# How a thin solder disc in tension responds to its gap, width, strength and pads

## The question

A flat solder disc joins two nickel-plated pads that are pulled straight apart. The disc has radius $R$ and full thickness $h$, with $h<R$. A designer changes one thing at a time:

1. The gap $h$ is halved at fixed $R$.
2. The radius $R$ is doubled at fixed $h$.
3. The gap is halved at fixed solder volume, so the disc also spreads.
4. The yield stress of the solder falls by 25 %.
5. The shear strength of the pad interface alone falls by 25 %.
6. The disc is divided into four equal discs with the same total area and the same gap.
7. The gap misses its target by 10 %, up or down.

In each case, does the force needed for plastic flow rise or fall, and by how much?

The setting is an Sn-Bi joint, represented here by a model solder. The model has $R=$ 100 µm, $h=$ 20 µm and an assumed tensile yield stress $\sigma_y=$ 40 MPa. The numerical results belong to this model.

## Premises and signs

- The solder is rigid and perfectly plastic. It follows the von Mises yield condition and the associated flow rule, so it flows at constant volume. Its yield stress does not depend on strain or strain rate.
- The pads are rigid and stay parallel. The solder does not separate from them and contains no voids.
- Where solder slides along a pad, the shear traction is $mk$, with $0\le m\le 1$. Here $k$ is the shear yield stress of the solder. The starting case is $m=1$, full shear yield at both pads.
- Tensile stress is positive. The rim of the disc is free of traction.
- All forces refer to the stated geometry, at the start of flow.

For pure shear $k$, the von Mises equivalent stress is $\sqrt3\,k$. Setting it equal to $\sigma_y$ gives

$$k=\frac{\sigma_y}{\sqrt3}.$$

## The mean flow stress from a force balance

When the pads move apart, the disc is stretched along its axis. Constant volume then requires it to shrink radially. The solder moves inward along the pads, and the pads resist with a traction $mk$ on the solder that points outward.

Let $\sigma_r$, $\sigma_\theta$ and $\sigma_z$ be the radial, hoop and axial stresses, averaged through the thickness. The radial balance of a small sector of the disc is

$$h\,\frac{d(r\sigma_r)}{dr}-h\,\sigma_\theta+2mk\,r=0.$$

The factor 2 counts the two pads. Take the radial velocity to be proportional to $r$. The radial and hoop strain rates are then equal, and the flow rule gives $\sigma_\theta=\sigma_r$. The balance becomes

$$\frac{d\sigma_r}{dr}=-\frac{2mk}{h}.$$

With $\sigma_r(R)=0$, integration inward from the rim gives

$$\sigma_r(r)=\frac{2mk}{h}\,(R-r).$$

The slab estimate now applies the yield condition to the averaged normal stresses and leaves the shear stress out of that condition:

$$\sigma_z-\sigma_r=\sigma_y .$$

The axial stress is therefore $\sigma_y$ at the rim and rises linearly towards the centre. Its mean over the area is

$$\bar\sigma=\frac{2}{R^2}\int_0^R\sigma_z\,r\,dr=\sigma_y+\frac{2mkR}{3h}.$$

Inserting $k$ gives the constraint factor $C$:

$$\bar\sigma=C\sigma_y,\qquad C=1+q,\qquad q=\frac{2mR}{3\sqrt3\,h}.$$

For full shear yield, $m=1$, this is

$$\bar\sigma=\sigma_y\left[1+\frac{2R}{3\sqrt3\,h}\right].$$

In the starting case $q=$ 1.92 and $C=$ 2.92. The mean flow stress is 117 MPa, and the force $F=\pi R^2\bar\sigma$ is 3.68 N.

## The same result as a power budget

A second derivation shows what each term of $C$ pays for, and this makes the responses easy to predict.

Hold the lower pad at $z=0$ and move the upper pad, at $z=h$, upward at speed $v$. Let the solder move with

$$u_z=\frac{vz}{h},\qquad u_r=-\frac{vr}{2h}.$$

The strain rates are $v/h$ along the axis and $-v/(2h)$ in the radial and hoop directions. They sum to zero, so volume is conserved. The von Mises equivalent strain rate is $v/h$.

**Power in the body.** The disc has volume $\pi R^2h$ and dissipates $\sigma_y v/h$ per unit volume:

$$P_b=\pi R^2\sigma_y v.$$

**Power at the pads.** The solder slides along each pad at speed $vr/(2h)$ against the traction $mk$:

$$P_f=2\int_0^R mk\,\frac{vr}{2h}\,2\pi r\,dr=\frac{2\pi mkR^3}{3h}\,v.$$

Equating $Fv$ to $P_b+P_f$ gives

$$F=\pi R^2\sigma_y+\frac{2\pi mkR^3}{3h}.$$

Division by $\pi R^2$ returns the mean stress found from the force balance. By the upper-bound theorem of limit analysis, this $F$ is not below the limit load of the model. The power derivation sets no condition on $R/h$. The changes calculated below are changes of this estimate.

## A rule for predicting the response

The share of the power spent at the pads is

$$\varphi=\frac{P_f}{P_b+P_f}=\frac{q}{1+q}.$$

In the starting case $\varphi=$ 0.658, so the pads take more than half of the power.

Suppose a change multiplies the body term of the force by $b$ and the pad term by $f$. The new force $F'$ then obeys

$$\frac{F'}{F}=(1-\varphi)\,b+\varphi f.$$

This is a weighted average, so the answer lies between $b$ and $f$. The two factors give the limits of the response, and also its sign when both lie on the same side of one. The value of $\varphi$ then gives its size.

## Predictions by reasoning

**1. Half the gap.** At the same pad speed, the body term does not depend on $h$, so $b=1$. The same inward flow must pass through half the height, so the sliding speed doubles and $f=2$. The force rises, but by less than a factor of two.

**2. Double the radius.** The area grows fourfold, so $b=4$. The pad term gains the same area factor and another factor of two from faster sliding, so $f=8$. The force rises by a factor between four and eight. The mean stress rises by a factor between one and two.

**3. Half the gap at fixed volume.** The area doubles and the radius grows by $\sqrt2$. Hence $b=2$. The pad term follows $R^3/h$, which gives $f=2^{3/2}\cdot2=2^{5/2}$. Both terms rise, and the force rises by more than in change 1.

**4. Weaker solder.** Let $d$ be the fractional loss of yield stress, with $m$ fixed. Both $\sigma_y$ and $k$ fall by the same fraction, so $b=f=1-d$. The force falls by the full fraction $d$, and the constraint factor does not change.

**5. Weaker interface.** The same fractional loss $d$ now applies to $m$ alone. The body term stays, so $b=1$ and $f=1-d$. The force falls by $\varphi d$, which is less than in change 4.

**6. Four discs in place of one.** Each new disc has radius $R/2$. The total area is unchanged, so $b=1$. The sum of $R^3$ over the discs is $4(R/2)^3=R^3/2$, so $f=1/2$. The total force falls, but by less than half.

**7. Gap tolerance.** Let $\delta$ be the fractional error of the gap. The body term stays and the pad term follows $1/h$. A thin joint has $f=1/(1-\delta)$ and a thick joint has $f=1/(1+\delta)$. The thin joint needs more force and the thick joint less. Because $1/h$ is convex, the rise is larger than the fall.

## Predictions by calculation

Each force below follows from the formula for $F$ with the changed parameter inserted. For change 6, the force is the sum over four discs. The mean stress is the total force divided by the total area.

| Change | $b$ | $f$ | $F'/F$ | Mean stress (MPa) |
|---|---|---|---|---|
| Starting case | 1 | 1 | 1 | 117 |
| 1. Half the gap | 1 | 2 | 1.66 | 194 |
| 2. Double the radius | 4 | 8 | 6.63 | 194 |
| 3. Half the gap, fixed volume | 2 | $2^{5/2}$ | 4.41 | 258 |
| 4. Weaker solder | $1-d$ | $1-d$ | 0.750 | 87.7 |
| 5. Weaker interface | 1 | $1-d$ | 0.835 | 97.7 |
| 6. Four discs | 1 | $1/2$ | 0.671 | 78.5 |
| 7a. Gap too thin | 1 | $1/(1-\delta)$ | 1.07 | 126 |
| 7b. Gap too thick | 1 | $1/(1+\delta)$ | 0.940 | 110 |

Three comparisons explain the table.

**Gap and radius.** Changes 1 and 2 give the same mean stress, because $C$ depends on $R$ and $h$ through their ratio. Their forces differ by a factor of four, the ratio of the areas.

**Solder and interface.** The same fractional loss of strength costs 25 % of the force when the whole solder weakens. It costs 16.5 % when the interface alone weakens. The ratio of the second loss to the first is $\varphi$.

**Thin and thick errors.** The thin joint raises the force by 7.31 %, while the thick joint lowers it by 5.98 %. For a small change, differentiation at fixed $R$, $m$ and $\sigma_y$ gives

$$\frac{d\ln F}{d\ln h}=-\varphi.$$

This linear rule predicts a change of 6.58 % in either direction, which lies between the two results.

The plot below shows the force ratio for changes 1, 4, 5 and 6 against the starting gap, with $R=$ 100 µm, $m=1$ before the change and a strength loss of 25 % in changes 4 and 5. As the starting gap shrinks, the pads take a larger share of the power and each ratio moves towards its pad factor $f$. Weakening the interface then costs almost as much force as weakening the whole solder, whose ratio stays the same at every gap.

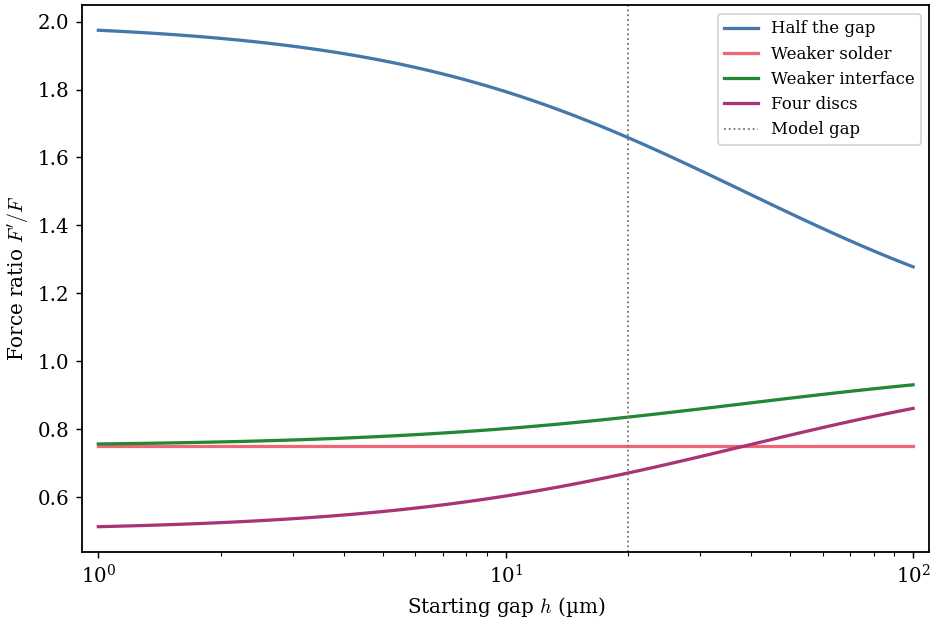

## What happens if the gap is halved again?

The rule for halving the gap can be written as

$$\frac{F'}{F}=(1-\varphi)+2\varphi=1+\varphi.$$

After the first halving, $q$ has doubled and the pad share has risen to

$$\varphi'=\frac{2q}{1+2q}.$$

Its value is 0.794. The second halving therefore multiplies the force by 1.79, compared with 1.66 for the first. Each halving has a stronger relative effect than the one before it, yet the factor stays below two because $\varphi<1$.

## Which wins: a thinner gap or a weaker solder?

Let the gap be halved while the yield stress falls by the fraction $d$. The thinner gap raises the force and the weaker solder lowers it. The yield stress multiplies the whole force, so the two factors multiply:

$$\frac{F'}{F}=(1-d)(1+\varphi).$$

The effects cancel when this ratio equals one:

$$d^*=1-\frac{1}{1+\varphi}=\frac{\varphi}{1+\varphi}.$$

In the model $d^*=$ 39.7 %. The assigned loss of 25 % is smaller, so the thinner gap wins. The force changes by a factor of 1.24.

## Does the centre respond like the mean?

The axial stress at the centre follows from the stress profile:

$$\sigma_z(0)=\sigma_y+\frac{2mkR}{h}=\sigma_y(1+3q).$$

The pad term is three times as large here as in the mean. Its share of the central stress is

$$\varphi_0=\frac{3q}{1+3q},\qquad \varphi_0-\varphi=\frac{2q}{(1+q)(1+3q)}>0 .$$

The centre must therefore respond more strongly than the mean to a change of gap. Halving the gap raises the central stress from 271 MPa to 502 MPa, a factor of 1.85. The mean stress rises by a factor of 1.66.

The mean of the three normal stresses at the centre also matters, because it measures the hydrostatic tension there. With $\sigma_r=\sigma_\theta=3q\sigma_y$,

$$\sigma_H(0)=\sigma_y\left(3q+\frac13\right).$$

It rises from 244 MPa to 475 MPa when the gap is halved. The difference $\sigma_z-\sigma_r$ remains $\sigma_y$ throughout. The added load is thus carried by equal tension in all three directions, which the von Mises condition does not limit.

## Answer in brief

The force rises when the gap shrinks or the disc widens. It falls when the solder or its interface weakens, or when one disc is divided into several with the same total area. To find the size of each response, multiply the body term by $b$ and the pad term by $f$, then weight the two factors by $1-\varphi$ and $\varphi$:

$$\frac{F'}{F}=\frac{b+qf}{1+q},\qquad q=\frac{2mR}{3\sqrt3\,h}.$$

Here $q$ is the value before the change.